# How does an $e_{1u}$ vibration open the two-photon transition to benzene's $^1B_{2u}$ state, and why is $\Omega=3/2$?

Take benzene as a $D_{6h}$ molecule with a $^1A_{1g}$ ground state and a $^1B_{2u}$ excited state. Absorbing two electric-dipole photons conserves parity, so this transition is forbidden at the symmetric geometry. How do I derive the strength of the line that carries one quantum of an $e_{1u}$ mode? Why should its ratio $\Omega$ of circular to linear absorption be $3/2$? And is it enough to mix other states into the final state?

## Answer

The line is carried by the derivative of the two-photon tensor along the vibration. For an $e_{1u}$ mode that derivative is traceless, which gives $\Omega=3/2$. It contains mixing of the initial and intermediate states as well as of the final state.

### Premises

1. Molecular states are Born–Oppenheimer products. The electronic Hamiltonian $H(Q)$ is spin-free, includes the nuclear repulsion, and has real eigenfunctions $|n\rangle$ with energies $E_n(Q)$. The initial state $g$ and final state $f$ are nondegenerate, $g$ is totally symmetric, and $Q=0$ is the minimum of $E_g$.
2. The $Q_k$ are mass-weighted normal coordinates. The surfaces of $g$ and $f$ are harmonic, with the same modes and frequencies $\omega_k$; that of $f$ may be displaced along totally symmetric modes. The molecule starts in its vibrational ground state.
3. One beam, with field $\tfrac12\mathcal E(\boldsymbol\epsilon\,e^{-i\omega t}+\text{c.c.})$ and $\boldsymbol\epsilon\cdot\boldsymbol\epsilon^*=1$, acts in second-order perturbation theory. It couples to the electronic dipole operator $\boldsymbol\mu$, which does not depend on $Q$.
4. No intermediate state is resonant with one photon. Intermediate-state denominators are replaced by vertical electronic gaps at each $Q$, with $\hbar\omega$ fixed in them at $\tfrac12[E_f(0)-E_g(0)]$.
5. The two-photon tensor is expanded to first order in $Q$ (the Herzberg–Teller approximation).
6. The molecules are randomly oriented, and rotational structure is unresolved.

### The two-photon tensor

The golden rule gives the rate from $|g,0\rangle$ to the vibronic level $|f,v\rangle$ as

$$W=\frac{2\pi}{\hbar}\Big(\frac{\mathcal E}{2}\Big)^4\Big|\sum_{ab}\epsilon_a\epsilon_bM_{ab}\Big|^2\,\delta(E_{fv}-E_{g0}-2\hbar\omega),$$

$$M_{ab}=\operatorname{sym}\sum_{n,v'}\frac{\langle f,v|\mu_a|n,v'\rangle\langle n,v'|\mu_b|g,0\rangle}{E_{nv'}-E_{g0}-\hbar\omega}.$$

Here $a,b$ are molecular Cartesian axes and $\operatorname{sym}X_{ab}=\tfrac12(X_{ab}+X_{ba})$. The antisymmetric part drops out because $\epsilon_a\epsilon_b$ is symmetric. Define the line strength $I$ as the orientational average of $|\sum\epsilon_a\epsilon_bM_{ab}|^2$.

By premise 4 the denominator no longer depends on $v'$, so completeness of the vibrational functions removes that sum. This leaves $M=\langle v|S(Q)|0\rangle$ with

$$S_{ab}(Q)=\operatorname{sym}\langle f|\mu_aG\mu_b|g\rangle,\qquad G=[H(Q)-E_g(Q)-\hbar\omega]^{-1}.\tag{1}$$

By premise 5,

$$S(Q)=S(0)+\sum_kS^{(k)}Q_k,\qquad S^{(k)}=\frac{\partial S}{\partial Q_k}\bigg|_{0}.\tag{2}$$

### Selection rule

Let a point-group operation act on vectors through the matrix $R$, on normal coordinates through $D(R)$, and on electronic states through $U$. Then $UH(Q)U^\dagger=H(DQ)$ and $U^\dagger\boldsymbol\mu U=R\boldsymbol\mu$. Since $g$ and $f$ are nondegenerate, continuity from $Q=0$ gives

$$U|g(Q)\rangle=|g(DQ)\rangle,\qquad U|f(Q)\rangle=\chi_f|f(DQ)\rangle,$$

where $\chi_f=\pm1$ is the character of the representation $\Gamma_f$ of $f$. Inserting these relations in (1) gives $S(DQ)=\chi_f\,R\,S(Q)R^{\mathsf T}$. Comparing orders of $Q$ in (2),

$$R\,S(0)R^{\mathsf T}=\chi_fS(0),\qquad R\,S^{(l)}R^{\mathsf T}=\chi_f\sum_kD_{kl}\,S^{(k)}.\tag{3}$$

Symmetric tensors transform like the quadratic functions $x^2,xy,\dots$, so (3) has two consequences:

- $S(0)$ vanishes unless $\Gamma_f$ occurs among the quadratic functions. If it does not occur, $f$ is two-photon forbidden.
- For a mode of symmetry $\Gamma_k$, the tensors $S^{(k)}$ transform as $\Gamma_f\otimes\Gamma_k$. They vanish unless **this product contains the representation of a quadratic function**.

For a forbidden state, totally symmetric modes therefore have $S^{(k)}=0$ too.

### Strength of the false origin

An inducing mode is thus not totally symmetric, and by premise 2 it is undisplaced. In terms of ladder operators,

$$Q_k=\sqrt{\frac{\hbar}{2\omega_k}}\,(b_k+b_k^\dagger),\qquad\langle v_k|Q_k|0\rangle=\sqrt{\frac{\hbar}{2\omega_k}}\;\delta_{v_k,1}.$$

With $S(0)=0$, the 0–0 line is absent, and each line that appears carries one quantum of one inducing mode:

$$M=S^{(k)}\sqrt{\frac{\hbar}{2\omega_k}}\;\langle v_s|0_s\rangle.$$

The last factor is the overlap of the totally symmetric vibrations. Their progression starts from the 1–0 line at $2\hbar\omega=E_{00}+\hbar\omega_k$, where $E_{00}$ is the 0–0 energy; this line is the *false origin*. The squared overlaps sum to one by completeness, so

$$\sum_{v_s}|M_{ab}|^2=\bigg|\frac{\partial S_{ab}}{\partial Q_k}\bigg|_0^2\,\frac{\hbar}{2\omega_k}.\tag{4}$$

If $f$ is undisplaced, the false origin carries all of this strength.

### Polarization ratio

Averaging over molecular orientations is equivalent to averaging over rotations of $\boldsymbol\epsilon$. The average of four polarization components is an isotropic tensor, symmetric in $ab$ and in $cd$:

$$\overline{\epsilon_a\epsilon_b\epsilon_c^*\epsilon_d^*}=\alpha\,\delta_{ab}\delta_{cd}+\beta\,(\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc}).$$

Put $p=|\boldsymbol\epsilon\cdot\boldsymbol\epsilon|^2$, which is 1 for linear and 0 for circular light. Contracting with $\delta_{ab}\delta_{cd}$ gives $9\alpha+6\beta=p$, and contracting with $\delta_{ac}\delta_{bd}$ gives $3\alpha+12\beta=1$. Hence $\alpha=(2p-1)/15$ and $\beta=(3-p)/30$, so that

$$I=\frac{1}{15}\Big[(2p-1)\,|\operatorname{tr}M|^2+(3-p)\sum_{ab}|M_{ab}|^2\Big].$$

The partners of a degenerate mode give distinct final states of equal energy, so their strengths add. With $k$ running over these partners, define

$$t=\sum_k\big(\operatorname{tr}S^{(k)}\big)^2,\qquad N=\sum_k\sum_{ab}\Big(S^{(k)}_{ab}-\tfrac13\delta_{ab}\operatorname{tr}S^{(k)}\Big)^2.$$

The sum of all squared elements is then $N+t/3$. Using (4), the strengths summed over the progression and their ratio are

$$I_{\rm lin}=\frac{\hbar}{2\omega_k}\Big(\frac t9+\frac{2N}{15}\Big),\qquad I_{\rm circ}=\frac{\hbar}{2\omega_k}\,\frac N5,\qquad\Omega=\frac{I_{\rm circ}}{I_{\rm lin}}=\frac{9N}{5t+6N}.\tag{5}$$

Taking the trace of (3) shows that the numbers $\operatorname{tr}S^{(k)}$ form an invariant vector of $\Gamma_f\otimes\Gamma_k$. That vector vanishes unless the product contains the totally symmetric representation. Therefore **a false origin whose product symmetry is not totally symmetric has $t=0$ and $\Omega=3/2$**. For a totally symmetric product, $\Omega$ depends on $t/N$ and lies between 0 and $3/2$.

In $D_{6h}$ the quadratic functions span $2A_{1g}+E_{1g}+E_{2g}$. Multiplying each species by $B_{2u}$ gives the modes that can induce the transition:

| Mode | $B_{2u}\otimes\Gamma_k$ | Quadratic functions | $\Omega$ |
|---|---|---|---|
| $b_{2u}$ | $A_{1g}$ | $x^2+y^2$, $z^2$ | between 0 and $3/2$ |
| $e_{2u}$ | $E_{1g}$ | $xz$, $yz$ | $3/2$ |
| $e_{1u}$ | $E_{2g}$ | $x^2-y^2$, $xy$ | $3/2$ |

### The three sources of the derivative

Three factors in (1) depend on $Q$: the final state, the initial state and $G$. Let $V^k=\partial H/\partial Q_k$, with all quantities from here on taken at $Q=0$. First-order perturbation theory gives

$$\partial_k|n\rangle=\sum_{m\ne n}|m\rangle\frac{V^k_{mn}}{E_n-E_m},\qquad n=f,g.$$

The Hellmann–Feynman theorem and premise 1 give $V^k_{gg}=\partial_kE_g=0$. Differentiating $GG^{-1}=1$ then yields $\partial_kG=-GV^kG$. With $\Delta_n=E_n-E_g-\hbar\omega$, the product rule gives $S^{(k)}=S^{\rm fin}+S^{\rm ini}+S^{\rm int}$, where

$$\begin{aligned}
S^{\rm fin}_{ab}&=\operatorname{sym}\sum_{m\ne f}\sum_n\frac{V^k_{fm}\,\mu^a_{mn}\,\mu^b_{ng}}{(E_f-E_m)\,\Delta_n},\\
S^{\rm ini}_{ab}&=\operatorname{sym}\sum_{m\ne g}\sum_n\frac{\mu^a_{fn}\,\mu^b_{nm}\,V^k_{mg}}{\Delta_n\,(E_g-E_m)},\\
S^{\rm int}_{ab}&=-\operatorname{sym}\sum_{m,n}\frac{\mu^a_{fm}\,V^k_{mn}\,\mu^b_{ng}}{\Delta_m\,\Delta_n}.
\end{aligned}\tag{6}$$

The first term mixes states of symmetry $\Gamma_f\otimes\Gamma_k$ into $f$. The second mixes states of symmetry $\Gamma_k$ into $g$. The third couples intermediate states to each other, and its $m=n$ part is the shift of their energies. It contains no denominator $E_m-E_n$, so it also holds for degenerate intermediate states. The three terms add as amplitudes before squaring. Equations (4)–(6) hold under premises 1–6.

### Numerical illustration: a six-state model of benzene

Put the ring in the $xy$ plane, with $x$ through two opposite atoms and $\varphi$ the azimuth. Keep six states, listed with the functions they transform like:

- $g$ ($A_{1g}$, energy 0): $1$;
- $u_1,u_2$ ($E_{1u}$, energy $E_u$): $\cos\varphi$, $\sin\varphi$;
- $w_1,w_2$ ($E_{2g}$, energy $E_w$): $\cos2\varphi$, $\sin2\varphi$;
- $f$ ($B_{2u}$, energy $E_f$): $\sin3\varphi$.

All six are even under reflection in the ring plane, so $\mu_z$ has no elements among them. The Wigner–Eckart theorem leaves one constant for each coupled pair of levels. Multiplying the functions above by $\cos\varphi$ and $\sin\varphi$ gives the pattern of nonzero elements:

$$\mu^x_{u_1g}=\mu^y_{u_2g}=d_1,\qquad\mu^x_{fw_2}=\mu^y_{fw_1}=d_3,$$

$$\mu^x_{w_1u_1}=\mu^x_{w_2u_2}=\mu^y_{w_2u_1}=-\mu^y_{w_1u_2}=d_2.$$

The $e_{1u}$ coordinates $(Q_x,Q_y)$ transform like $(x,y)$. Thus $V^x$ and $V^y$ follow the same pattern, with constants $\lambda_1,\lambda_2,\lambda_3$ in place of $d_1,d_2,d_3$.

Each term of (6) runs along the chain $g\to u\to w\to f$. Whichever step is vibronic, the sum over components gives $+1$ for the index sets $xxy$, $xyx$ and $yxx$, gives $-1$ for $yyy$, and gives zero otherwise. Hence

$$S^{(x)}=A\begin{pmatrix}0&1&0\\1&0&0\\0&0&0\end{pmatrix},\qquad S^{(y)}=A\begin{pmatrix}1&0&0\\0&-1&0\\0&0&0\end{pmatrix},$$

$$A=\underbrace{\frac{\lambda_3d_2d_1}{(E_f-E_w)\Delta_u}}_{\text{final}}\;\underbrace{-\;\frac{d_3d_2\lambda_1}{\Delta_wE_u}}_{\text{initial}}\;\underbrace{-\;\frac{d_3\lambda_2d_1}{\Delta_w\Delta_u}}_{\text{intermediate}}.$$

These tensors are the $E_{2g}$ pair $2xy$ and $x^2-y^2$, with $t=0$ and $N/A^2=4$. Writing $B=A\sqrt{\hbar/2\omega_k}$, equation (5) gives

$$I_{\rm lin}=\tfrac{8}{15}B^2,\qquad I_{\rm circ}=\tfrac45B^2.$$

The following parameters are all assumed, so the results belong to the model:

- The energies are $E_f=$ 5 eV, $E_u=$ 7 eV and $E_w=$ 8 eV, and $f$ is undisplaced.
- The dipoles $d_1,d_2,d_3$ are 2, 1 and 0.5 in units of $ea_0$, the elementary charge times the Bohr radius.
- The mode has $\hbar\omega_k=$ 0.15 eV on both surfaces and mass $m_k=$ 2 amu.
- The couplings are $\lambda_i=\kappa_i/\sqrt{m_k}$, with $\kappa_1,\kappa_2,\kappa_3$ equal to 1, −1.5 and 2 eV/Å.

The false origin lies at a photon energy of 2.575 eV. The intermediate-state denominators are $\Delta_u=$ 4.5 eV and $\Delta_w=$ 5.5 eV. The zero-point amplitude that multiplies each $\kappa_i$ in $B$ is $\sqrt{\hbar/2m_k\omega_k}=$ 0.0835 Å. With $E_h$ the Hartree energy, the contributions are:

| Mixing term | Contribution to $B$, in $e^2a_0^2/E_h$ |
|---|---|
| Final state | -0.673 |
| Initial state | -0.029 |
| Intermediate states | 0.138 |
| Sum | -0.565 |

The final-state term is the largest, and the intermediate-state term opposes it. Keeping the final-state term alone would overestimate the model's line strength by a factor of 1.42. With all three terms, in units of $e^4a_0^4/E_h^2$, the false origin has $I_{\rm lin}=$ 0.170 and $I_{\rm circ}=$ 0.255, so that $\Omega=3/2$.

The plot below shows the three contributions to $B$ and their sum as the energy $E_w$ of the $E_{2g}$ pair varies, with $E_f=$ 5 eV, $E_u=$ 7 eV and all other parameters held at the values above. The final-state term grows in magnitude as $1/(E_w-E_f)$ when that pair approaches $f$, whereas the other two vary only as $1/\Delta_w$. In this model, final-state mixing alone overestimates $|B|$ over the whole range, and its relative error grows as the pair moves away from $f$.

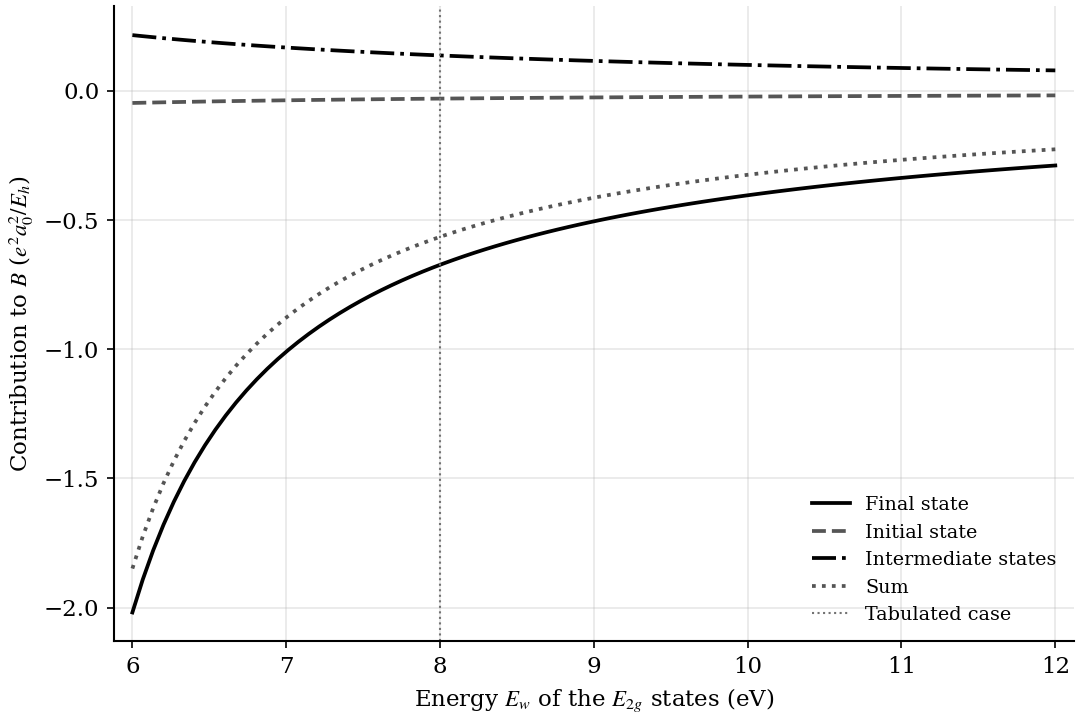

